# Solution key: total spin and spin contamination of an unrestricted determinant

**Question.** An unrestricted determinant $|\Phi\rangle$ holds $N_\alpha$ electrons of spin $\alpha$ and $N_\beta\le N_\alpha$ electrons of spin $\beta$, and the two spins have different spatial orbitals.

(a) Write the total spin operators in second quantisation.
(b) Show that $S^2=S_-S_++S_z(S_z+1)$.
(c) Find $\langle S^2\rangle$ for $|\Phi\rangle$.
(d) Find the lower bound of $\langle S^2\rangle$ and the condition for equality.
(e) Specialise to two electrons and find the singlet and triplet weights.
(f) Evaluate the result for stretched H$_2$.

## Premises and conventions

- Spin operators are in units of $\hbar$, so $S^2$ is in units of $\hbar^2$.
- The occupied spatial orbitals are $u_1,\dots,u_{N_\alpha}$ for spin $\alpha$ and $v_1,\dots,v_{N_\beta}$ for spin $\beta$. Each set is orthonormal. The overlaps $\langle u_i|v_j\rangle$ between the sets are unrestricted.
- All these orbitals lie in a space of finite dimension $K$ with an orthonormal basis $\phi_1,\dots,\phi_K$. The same $\phi_p$ serve for both spins.
- The operator $a^\dagger_{p\sigma}$ creates an electron in $\phi_p$ with spin $\sigma$. The operators obey
$$\{a_{p\sigma},a^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau},\qquad \{a_{p\sigma},a_{q\tau}\}=0 .$$

## (a) The spin operators

A sum of one-electron operators, $O=\sum_n o(n)$, has the second-quantised form
$$O=\sum_{PQ}\langle P|o|Q\rangle\,a_P^\dagger a_Q ,$$
where $P$ and $Q$ run over an orthonormal set of spin orbitals.

For one electron, $s_+\beta=\alpha$ and $s_+\alpha=0$, and $s_+$ leaves the spatial part unchanged. Hence
$$\langle p\sigma|s_+|q\tau\rangle=\delta_{pq}\,\delta_{\sigma\alpha}\,\delta_{\tau\beta}.$$
Inserting this, taking the adjoint, and using $s_z\alpha=\tfrac12\alpha$ and $s_z\beta=-\tfrac12\beta$ gives
$$S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta},\qquad S_-=\sum_p a^\dagger_{p\beta}a_{p\alpha},\qquad S_z=\tfrac12\sum_p\left(a^\dagger_{p\alpha}a_{p\alpha}-a^\dagger_{p\beta}a_{p\beta}\right).$$

## (b) The operator identity

**Commutator of two pair operators.** Moving one creation operator to the left gives
$$a_A^\dagger a_B a_C^\dagger a_D=\delta_{BC}\,a_A^\dagger a_D-a_A^\dagger a_C^\dagger a_B a_D .$$
The product in the opposite order is
$$a_C^\dagger a_D a_A^\dagger a_B=\delta_{AD}\,a_C^\dagger a_B-a_C^\dagger a_A^\dagger a_D a_B .$$
The last terms of the two lines are equal, because exchanging the two creation operators and exchanging the two annihilation operators each gives a factor $-1$. Subtraction leaves
$$[a_A^\dagger a_B,\,a_C^\dagger a_D]=\delta_{BC}\,a_A^\dagger a_D-\delta_{AD}\,a_C^\dagger a_B .$$

**Application to the spin operators.** With $A=p\alpha$, $B=p\beta$, $C=q\beta$ and $D=q\alpha$, both Kronecker symbols reduce to $\delta_{pq}$, so
$$[S_+,S_-]=\sum_p\left(a^\dagger_{p\alpha}a_{p\alpha}-a^\dagger_{p\beta}a_{p\beta}\right)=2S_z .$$

**Assembly.** From $S_\pm=S_x\pm iS_y$ one has $S_x=(S_++S_-)/2$ and $S_y=(S_+-S_-)/(2i)$. In the sum of their squares, the terms $S_+^2$ and $S_-^2$ cancel:
$$S_x^2+S_y^2=\tfrac12\left(S_+S_-+S_-S_+\right)=S_-S_++\tfrac12[S_+,S_-]=S_-S_++S_z .$$
Adding $S_z^2$ gives
$$\boxed{S^2=S_-S_++S_z(S_z+1)}$$

## (c) Expectation value for the determinant

**Operators adapted to the determinant.** Extend the occupied $u_i$ to an orthonormal basis $u_1,\dots,u_K$ of the whole space, and extend the $v_j$ likewise to $v_1,\dots,v_K$. Let $c_i^\dagger$ create an electron in $u_i$ with spin $\alpha$, and let $d_j^\dagger$ create one in $v_j$ with spin $\beta$. Then
$$|\Phi\rangle=c_1^\dagger\cdots c_{N_\alpha}^\dagger\,d_1^\dagger\cdots d_{N_\beta}^\dagger|0\rangle .$$
The combined set of $\alpha$ spin orbitals $u_i\alpha$ and $\beta$ spin orbitals $v_j\beta$ is orthonormal, since opposite spin functions are orthogonal. The operators $c_i$ and $d_j$ therefore obey the standard anticommutation relations.

**The raising operator in the new orbitals.** Expanding $\phi_p$ in each basis gives
$$a^\dagger_{p\alpha}=\sum_i\langle u_i|\phi_p\rangle\,c_i^\dagger,\qquad a_{p\beta}=\sum_j\langle\phi_p|v_j\rangle\,d_j .$$
The second relation is the adjoint of $a^\dagger_{p\beta}=\sum_j\langle v_j|\phi_p\rangle d_j^\dagger$. Inserting both in $S_+$ and using $\sum_p|\phi_p\rangle\langle\phi_p|=1$ in the $K$-dimensional space yields
$$S_+=\sum_{i=1}^K\sum_{j=1}^K\langle u_i|v_j\rangle\,c_i^\dagger d_j .$$

**Action on the determinant.** The operator $d_j$ gives zero unless $v_j$ is occupied, and $c_i^\dagger$ gives zero if $u_i$ is occupied. What remains is
$$S_+|\Phi\rangle=\sum_{i>N_\alpha}\;\sum_{j\le N_\beta}\langle u_i|v_j\rangle\,c_i^\dagger d_j|\Phi\rangle .$$

**Norm of the result.** The states $c_i^\dagger d_j|\Phi\rangle$ in this sum have different occupation numbers for different pairs $(i,j)$, so they are mutually orthogonal. Each is normalised:
$$\langle\Phi|d_j^\dagger c_i c_i^\dagger d_j|\Phi\rangle=\langle\Phi|(1-c_i^\dagger c_i)\,d_j^\dagger d_j|\Phi\rangle=1 .$$
Since $S_-=S_+^\dagger$, it follows that
$$\langle S_-S_+\rangle=\lVert S_+\Phi\rVert^2=\sum_{i>N_\alpha}\;\sum_{j\le N_\beta}|\langle u_i|v_j\rangle|^2 .$$

**Elimination of the empty orbitals.** Each $v_j$ is normalised and the full set of $u_i$ is a basis, so $\sum_{i=1}^K|\langle u_i|v_j\rangle|^2=1$. The part with $i>N_\alpha$ is one minus the part with $i\le N_\alpha$. Summing over the $N_\beta$ occupied $v_j$ gives
$$\langle S_-S_+\rangle=N_\beta-\sum_{i\le N_\alpha}\;\sum_{j\le N_\beta}|\langle u_i|v_j\rangle|^2 .$$

**The $S_z$ part.** The determinant has definite numbers of $\alpha$ and $\beta$ electrons, so it is an eigenstate of $S_z$ with eigenvalue $M=(N_\alpha-N_\beta)/2$. The identity of part (b) then gives
$$\boxed{\langle S^2\rangle=M(M+1)+N_\beta-\sum_{i=1}^{N_\alpha}\sum_{j=1}^{N_\beta}|\langle u_i|v_j\rangle|^2}$$

## (d) Lower bound and equality

Let $P_\alpha=\sum_{i\le N_\alpha}|u_i\rangle\langle u_i|$ be the projector on the occupied $\alpha$ space. For each occupied $v_j$,
$$1-\sum_{i\le N_\alpha}|\langle u_i|v_j\rangle|^2=\langle v_j|(1-P_\alpha)|v_j\rangle=\lVert(1-P_\alpha)v_j\rVert^2,$$
because $1-P_\alpha$ is itself a projector. The result of part (c) becomes
$$\langle S^2\rangle-M(M+1)=\sum_{j\le N_\beta}\lVert(1-P_\alpha)v_j\rVert^2\;\ge\;0 .$$

A sum of non-negative terms vanishes if and only if every term vanishes. Equality therefore holds if and only if $P_\alpha v_j=v_j$ for every occupied $v_j$, which means that the occupied $\beta$ space lies within the occupied $\alpha$ space. The individual orbitals need not coincide.

**Meaning of equality.** If the excess is zero, then $\lVert S_+\Phi\rVert^2=0$ and $S_+|\Phi\rangle=0$. The identity of part (b) then gives $S^2|\Phi\rangle=M(M+1)|\Phi\rangle$, so the determinant is a spin eigenstate with $S=M$.

**Meaning of the excess.** A state with $S_z=M\ge0$ contains components with $S\ge M$. Let $w_S$ be their weights, with $\sum_S w_S=1$. Then
$$\langle S^2\rangle-M(M+1)=\sum_{S>M}w_S\left[S(S+1)-M(M+1)\right].$$
Every bracket is positive. A positive excess thus shows that components of higher spin are mixed into the determinant, and this admixture is the spin contamination.

## (e) Two electrons

For $N_\alpha=N_\beta=1$ the eigenvalue is $M=0$. With the single overlap $s=\langle u|v\rangle$, part (c) reduces to
$$\langle S^2\rangle=1-|s|^2 .$$

Two spins one-half couple to $S=0$ or $S=1$, for which $S(S+1)$ is 0 or 2. Therefore $\langle S^2\rangle=2w_1$, and the weights are
$$w_1=\tfrac12\left(1-|s|^2\right),\qquad w_0=\tfrac12\left(1+|s|^2\right).$$

**Check from the wavefunction.** With the electrons in the order 1, 2 in every product, the determinant is
$$\Phi=\frac{1}{\sqrt2}\left(uv\,\alpha\beta-vu\,\beta\alpha\right)=\frac{uv+vu}{2}\,\frac{\alpha\beta-\beta\alpha}{\sqrt2}+\frac{uv-vu}{2}\,\frac{\alpha\beta+\beta\alpha}{\sqrt2}.$$
The first term is the singlet part and the second is the triplet part. The squared norm of the triplet part is $\tfrac14(2-2|s|^2)=\tfrac12(1-|s|^2)$, which agrees with $w_1$.

Two limits follow. If both electrons share one spatial orbital, then $|s|=1$ and $\langle S^2\rangle=0$, a pure singlet. If the orbitals are orthogonal, then $s=0$ and $\langle S^2\rangle=1$, with equal singlet and triplet weights.

## (f) Numerical illustration: stretched H$_2$

**Model.** The nuclei A and B are fixed at a distance $R$. The determinant is an assumed one: the $\alpha$ electron occupies the hydrogen 1s orbital centred on A, and the $\beta$ electron occupies the one centred on B. These orbitals are kept unchanged at every $R$ and are not optimised in energy:
$$u=\frac{e^{-r_A/a_0}}{\sqrt{\pi a_0^3}},\qquad v=\frac{e^{-r_B/a_0}}{\sqrt{\pi a_0^3}} .$$

**Overlap.** Let $t=R/a_0$, and use the spheroidal coordinates $\mu=(r_A+r_B)/R$ and $\nu=(r_A-r_B)/R$ with the azimuthal angle $\varphi$. Their ranges are $\mu\ge1$, $-1\le\nu\le1$ and $0\le\varphi<2\pi$, and the volume element is $(R^3/8)(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi$. The angular integral gives $2\pi$, so
$$s=\frac{t^3}{4}\int_1^\infty d\mu\,e^{-t\mu}\int_{-1}^{1}d\nu\,(\mu^2-\nu^2)=\frac{t^3}{2}\int_1^\infty d\mu\,e^{-t\mu}\left(\mu^2-\tfrac13\right).$$
With
$$\int_1^\infty\mu^2e^{-t\mu}d\mu=e^{-t}\left(\frac1t+\frac2{t^2}+\frac2{t^3}\right),\qquad \int_1^\infty e^{-t\mu}d\mu=\frac{e^{-t}}{t},$$
this becomes
$$s=e^{-t}\left(1+t+\frac{t^2}{3}\right).$$

**Behaviour on stretching.** The derivative is
$$\frac{ds}{dt}=-\frac{t(1+t)}{3}\,e^{-t},$$
which is negative for $t>0$. The overlap falls steadily from 1 at $t=0$ towards 0 as $t\to\infty$. Consequently
$$\langle S^2\rangle=1-e^{-2t}\left(1+t+\frac{t^2}{3}\right)^2$$
rises steadily from 0 and tends to 1.

The plot below shows $\langle S^2\rangle$ and the weights $w_0$ and $w_1$ against $R$, with the 1s orbitals kept unchanged. The determinant is a pure singlet at $R=0$, and as $\langle S^2\rangle$ rises towards 1 the two weights approach the common value $\tfrac12$.

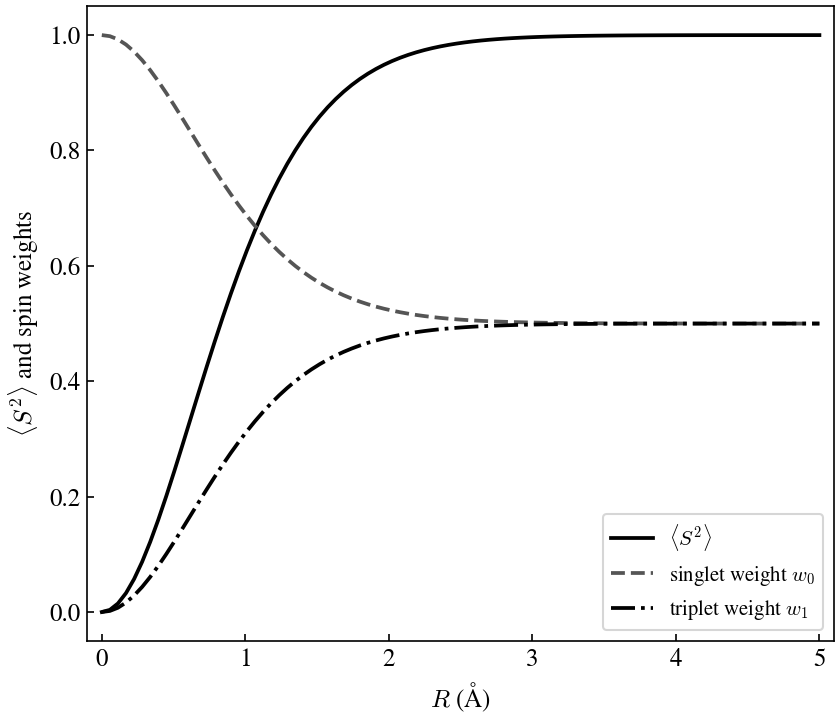

**Values.** Three chosen distances give:

| $R$ (Å) | $s$ | $\langle S^2\rangle$ | triplet weight $w_1$ |
|---|---|---|---|
| 1 | 0.6166 | 0.6199 | 0.3099 |
| 2 | 0.2179 | 0.9525 | 0.4763 |
| 4 | 0.0144 | 0.9998 | 0.4999 |

At 4 Å the remaining distance from the limit is $1-\langle S^2\rangle=s^2=$ 2.07 × 10⁻⁴. The model determinant has $S_z=0$ at every distance, yet on stretching it approaches an equal mixture of singlet and triplet, with

$$\boxed{\langle S^2\rangle\to1\quad\text{as}\quad R\to\infty}$$